Pressure-driven spin crossover in FeCO₃: the Slichter–Drickamer equation and its bistability condition

1. The two states of the ion

Charge balance with CO₃²⁻ makes the iron ion in siderite, FeCO₃, an Fe²⁺ ion with six 3d electrons. An octahedral crystal field splits the five 3d orbitals into three lower and two upper ones. Two arrangements of the six electrons enter the model:

High spin (HS): every orbital holds one electron, and the sixth electron pairs with one in a lower orbital. Four electrons are unpaired, with parallel spins, so S = 2.

Low spin (LS): the three lower orbitals are full. All electrons are paired, so S = 0.

The quantity to be found is x, the fraction of iron ions in the HS state, as a function of pressure p and temperature T. Differences are taken as HS minus LS, and molar quantities refer to one mole of iron. R is the gas constant, k the Boltzmann constant and N_A the Avogadro constant, with R = N_A k.

The premises are:

(a) Each ion is either HS or LS, with g_H and g_L equally probable microstates respectively.
(b) Each ion interacts with z equivalent iron neighbours. A pair has energy ε_HH, ε_LL or ε_HL, according to the states of its two members.
(c) The ions are statistically independent, and each is HS with the same probability x. This is the mean-field premise.
(d) The molar volume is linear in x, with a constant difference ΔV > 0.
(e) The pair energies, the single-ion energies and the degeneracies do not depend on p or T.

2. Enthalpy of the mixture

Let e_H and e_L be the single-ion energies. One mole contains N_A z/2 pairs, because each pair is shared by two ions. By premise (c) a pair is HS–HS with probability x², LS–LS with probability (1−x)², and mixed with probability 2x(1−x). The pair energy per ion is therefore

(z/2)[x² ε_HH + (1−x)² ε_LL + 2x(1−x) ε_HL].

Now substitute x² = x − x(1−x) and (1−x)² = (1−x) − x(1−x). The expression becomes

(z/2)[x ε_HH + (1−x) ε_LL] + z x(1−x)[ε_HL − (ε_HH + ε_LL)/2].

The first part is linear in x, so it merges with the single-ion energies. The second part is the cooperative term. Define

ΔH = N_A[e_H − e_L + (z/2)(ε_HH − ε_LL)],
Γ = N_A z[ε_HL − (ε_HH + ε_LL)/2].

A positive Γ means that a mixed pair costs more than the average of the two like pairs. This case, Γ > 0, is assumed from here on.

By premise (d), pressure adds p x ΔV to the part of the enthalpy that depends on x. Apart from a term independent of x, the molar enthalpy is

H(x) = x(ΔH + pΔV) + Γx(1−x).     (1)

ΔH is thus the enthalpy difference at p = 0, and ΔH + pΔV is the difference at pressure p.

3. Entropy of the mixture

Each HS microstate has probability x/g_H, and each LS microstate has probability (1−x)/g_L. The Gibbs entropy formula, −R Σ P ln P, gives

S(x) = −R[x ln(x/g_H) + (1−x) ln((1−x)/g_L)].

Separating the logarithms yields

S(x) = R ln g_L + xΔS − R[x ln x + (1−x) ln(1−x)],     (2)

with ΔS = R ln(g_H/g_L).

The first two terms count the internal microstates of an ion. The last term counts the ways of distributing HS and LS ions over the lattice. The case g_H > g_L is considered, so ΔS > 0.

4. The Slichter–Drickamer equation

Combine the differences into one driving quantity,

Δ(p,T) = ΔH + pΔV − TΔS.     (3)

From (1) and (2), the molar Gibbs energy, apart from a term independent of x, is

G(x) = xΔ + Γx(1−x) + RT[x ln x + (1−x) ln(1−x)].     (4)

At fixed p and T, a locally stable state is a local minimum of G. Differentiation gives

dG/dx = Δ + Γ(1−2x) + RT ln[x/(1−x)],     (5)
d²G/dx² = RT/[x(1−x)] − 2Γ.     (6)

The derivative (5) tends to −∞ as x → 0 and to +∞ as x → 1. Every minimum therefore lies strictly between 0 and 1, where (5) vanishes. Setting (5) to zero and dividing by RT gives the Slichter–Drickamer equation with pressure:

ln[(1−x)/x] = [ΔH + pΔV + Γ(1−2x)]/(RT) − ΔS/R.     (7)

At x = 1/2 the logarithm and the Γ term both vanish, which leaves Δ = 0. This condition can be read in two ways:

T½(p) = (ΔH + pΔV)/ΔS,     (8)
p½(T) = (TΔS − ΔH)/ΔV.     (9)

At p = 0, (8) reduces to T½ = ΔH/ΔS. A negative ΔH means that the HS state has the lower enthalpy at p = 0. Then (8) gives a positive temperature when p exceeds −ΔH/ΔV.

5. The bistability condition at constant temperature

Introduce the order parameter m = 2x − 1, which runs from −1 (all LS) to +1 (all HS). Then x(1−x) = (1−m²)/4 and ln[x/(1−x)] = 2 artanh m. By (3) and (9), Δ = (p − p½)ΔV. Equation (7) can now be solved for the pressure:

p = p½ + [Γm − 2RT artanh m]/ΔV.     (10)

The slope of this isotherm is

dp/dm = [Γ − 2RT/(1−m²)]/ΔV.     (11)

Since 1/(1−m²) is at least 1, the slope is at most (Γ − 2RT)/ΔV. Two cases follow.

Case Γ ≤ 2RT. The slope is negative everywhere, except that it vanishes at m = 0 when Γ = 2RT. The pressure then falls steadily from +∞ at m = −1 to −∞ at m = +1. Each pressure belongs to one value of m, and the crossover is continuous.

Case Γ > 2RT. The slope at m = 0 is positive, while it is negative near m = ±1. The isotherm is S-shaped, and a range of pressures has three solutions.

The slope also decides stability. Rewriting (6) in terms of m gives

d²G/dx² = 4RT/(1−m²) − 2Γ = −2ΔV dp/dm.     (12)

A solution on a falling part of the isotherm is a minimum of G, and one on the rising part is a maximum. In the three-solution range, the two outer solutions are therefore locally stable and the middle one is unstable. The condition for bistability in a pressure sweep at temperature T is

Γ > 2RT, or equivalently T < T_c with T_c = Γ/(2R).     (13)

At the midpoint pressure p½(T), equation (8) returns T½ = T. Condition (13) can therefore be written as Γ > 2RT½, with T½ taken at the midpoint pressure.

6. Width of the pressure hysteresis

Let Γ > 2RT. The slope (11) vanishes at m = ±w, where

w = √(1 − 2RT/Γ).     (14)

These turning points are the limits of local stability, called spinodals. Inserting m = +w and m = −w into (10) gives the pressures

p_up = p½ + δp,  p_down = p½ − δp,
δp = [Γw − 2RT artanh w]/ΔV.     (15)

To find the sign of δp, define F(m) = m − (1−m²) artanh m. From (14), Γ = 2RT/(1−w²), so

δp = 2RT F(w)/[(1−w²)ΔV].

For |m| < 1 the series artanh m = m + m³/3 + m⁵/5 + … gives

F(m) = Σ 2m^(2n+1)/(4n²−1), summed over n = 1, 2, 3, …     (16)

Every coefficient is positive, so F(w) > 0 and δp > 0.

The path of a sweep follows from one further premise: the crystal stays in its local minimum until that minimum disappears.

Compression starts on the HS branch, where m > w. On this branch m falls as p rises, until m = w at p_up. The HS minimum vanishes there, and the crystal jumps to the LS branch.

Decompression starts on the LS branch, where m < −w. The LS minimum survives down to p_down, where m = −w. The crystal then jumps back to the HS branch.

The hysteresis width is

p_up − p_down = 2[Γw − 2RT artanh w]/ΔV.     (17)

7. The equilibrium transition

A crystal that reaches the deepest minimum follows a different path. The interaction and mixing terms in (4) do not change when x is replaced by 1−x, so

G(x) − G(1−x) = (2x−1)Δ.     (18)

If p > p½, then Δ > 0, and any state with x > 1/2 has a mirror state of lower G. The deepest minimum therefore lies at x < 1/2. For p < p½ it lies at x > 1/2. The equilibrium transition takes place at p½, where the two minima are equally deep.

The size of the jump follows from (10) with p = p½:

m = tanh[Γm/(2RT)].     (19)

For Γ > 2RT, the function Γm − 2RT artanh m rises from 0 between m = 0 and m = w, then falls to −∞ as m → 1. It has one positive zero m₀, and m₀ > w. The equilibrium HS fraction jumps from (1+m₀)/2 to (1−m₀)/2 as the pressure rises through p½.

8. The same condition in a temperature sweep

Now hold p fixed at a value for which T½ in (8) is positive, and vary T. If Γ > 2RT½, then G has two equally deep minima at T½. By (18), the deepest minimum moves from x < 1/2 to x > 1/2 as T rises through T½, so the equilibrium transition is discontinuous.

The sweep also shows hysteresis. Both minima have positive curvature at T½ because m₀ > w, so both survive a small change of T in either direction. On heating, the LS minimum must disappear by T_c, since at T_c and above a single solution exists, and it has x > 1/2. On cooling, a solution with x > 1/2 makes the logarithm in (5) positive, which requires

ΔH + pΔV − TΔS < Γ(2x−1) < Γ.

If ΔH + pΔV > Γ, this fails at low enough T, so the HS minimum disappears and the loop closes. If ΔH + pΔV < Γ, choose a fixed x close enough to 1 that ΔH + pΔV + Γ(1−2x) is negative. At low enough T the slope (5) is negative at this x, yet it tends to +∞ as x → 1. A minimum lies in between, so an HS minimum exists at low enough T.

The converse needs a condition on the entropy. Let Γ < 2RT½, which means T½ > T_c, and write s = ΔS/R. Solving (7) for temperature gives

T = (sT½ − 2T_c m)/(s − 2 artanh m).     (20)

By (6), a solution is a minimum when T − T_c(1−m²) > 0. Inserting (20) and multiplying by the denominator gives

[T − T_c(1−m²)](s − 2 artanh m) = s(T½ − T_c) + T_c[s m² − 2F(m)].     (21)

Suppose s ≥ 2. The numerator of (20) is then positive, since sT½ > 2T_c and m < 1. At positive T the denominator must also be positive.

It remains to fix the sign of the right side of (21). For m < 0, F(m) is negative and the bracket is positive. For m ≥ 0, use 2/(4n²−1) = 1/(2n−1) − 1/(2n+1). The coefficients in (16) therefore sum to 1, so F(m) ≤ m³ ≤ m² and the bracket is not negative. The right side is thus positive for every m.

Every solution is therefore a minimum. Two minima would need a maximum between them, so there is one solution at each T, and it varies continuously. The results for the two kinds of sweep are:

Pressure sweep at temperature T: bistable if and only if Γ > 2RT.

Temperature sweep at fixed pressure: Γ > 2RT½ is sufficient for a discontinuous transition with hysteresis. If ΔS ≥ 2R, a continuous curve without hysteresis follows from Γ < 2RT½.

The restriction on ΔS matters. If ΔS < 2R, then ΔH + pΔV = T½ΔS is smaller than 2RT½, and Γ can lie between these two values. An HS minimum then exists at low enough T although Γ < 2RT½.

9. Equivalence to the mean-field Ising model

Assign each ion a variable σ = +1 for HS and σ = −1 for LS. This variable labels the state of the ion; it is not the electron spin. Consider the Ising energy

E = −J Σ σ_i σ_j − B Σ σ_i,

where the first sum runs over each neighbour pair once. For independent ions with mean value m, the molar free energy is

−N_A zJ m²/2 − N_A B m + RT{[(1+m)/2] ln[(1+m)/2] + [(1−m)/2] ln[(1−m)/2]}.

Inserting x = (1+m)/2 into (4) gives the same logarithmic terms, together with

Δ/2 + Γ/4 + (Δ/2)m − (Γ/4)m².

The first two terms do not depend on m. Comparing the coefficients of m² and m yields

N_A zJ = Γ/2,  N_A B = −Δ/2 = −(ΔH + pΔV − TΔS)/2.     (22)

The field is minus one half of the driving quantity, so a positive Δ favours σ = −1, the LS state. Equation (7) takes the form

m = tanh[(zJm + B)/(kT)] = tanh[(Γm − Δ)/(2RT)].     (23)

The mean-field critical temperature zJ/k equals Γ/(2R), in agreement with (13). A pressure sweep at constant T is a field sweep of the Ising model at constant temperature. A temperature sweep changes the field and the thermal energy together, which is why Section 8 needed a separate argument.

10. Numerical illustration: compressing a model of siderite

The model crystal has the composition FeCO₃ and is compressed slowly at T = 300 K. Its parameters are assumed round values, so the results belong to the model:

ΔH = −80 kJ/mol (assumed),
ΔV = 2 cm³/mol (assumed),
Γ = 8 kJ/mol (assumed).

The microstates are also assumed to be those of the spin alone. Then g_H = 2S+1 = 5 for S = 2 and g_L = 1 for S = 0, so

ΔS = R ln 5 = 13.4 J/(mol K).

Step 1: test for bistability. The threshold is 2RT = 4.99 kJ/mol. Γ exceeds it, so the pressure sweep is bistable. The critical temperature is T_c = Γ/(2R) = 481 K.

Step 2: find the midpoint. Equation (9) gives

p½ = (TΔS − ΔH)/ΔV = 42.0 GPa.

The midpoint shifts with temperature by dp½/dT = ΔS/ΔV = 6.69 MPa/K.

Step 3: find the limits of stability. Equation (14) gives w = 0.614, so the spinodal HS fractions (1 ± w)/2 are 0.807 and 0.193. Equation (15) gives δp = 0.672 GPa.

Step 4: follow the sweep. On compression the HS branch ends at p_up = 42.68 GPa, where x drops from 0.807 to 0.0274. The lower value is the remaining solution of (7) at that pressure. On decompression the LS branch ends at p_down = 41.34 GPa, where x rises from 0.193 to 0.973. The hysteresis width is 1.34 GPa.

The pressure p from (10) is plotted against the HS fraction x at T = 300 K, with ΔH = −80 kJ/mol, ΔV = 2 cm³/mol, Γ = 8 kJ/mol and ΔS = R ln 5. The horizontal lines at p_up and p_down touch the isotherm at its two turning points. Between these lines each pressure meets the curve three times, and the middle solution, on the rising part, is unstable.

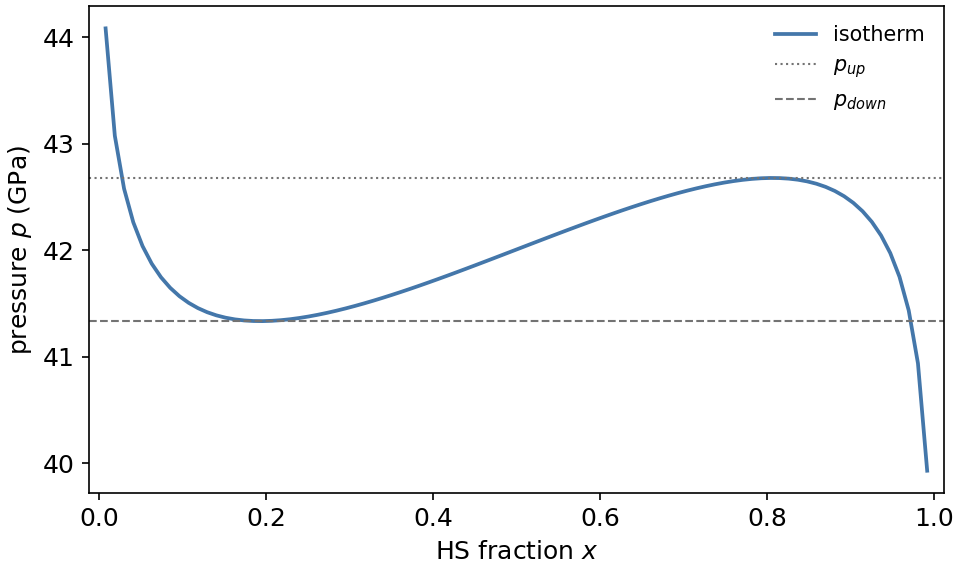

Step 5: compare with equilibrium. Equation (19) gives m₀ = 0.892. A crystal that reaches the deepest minimum switches at p½, from x = 0.946 to x = 0.0542.

Step 6: repeat the sweep at 600 K. This temperature lies above T_c, so the crossover is continuous. Its midpoint is p½ = 44.0 GPa. By (10), x falls from 3/4 to 1/4 over the pressure interval

(2RT ln 3 − Γ)/ΔV = 1.48 GPa.

At 300 K the model thus has two locally stable spin states at every pressure between 41.34 and 42.68 GPa, and the direction of the sweep selects between them.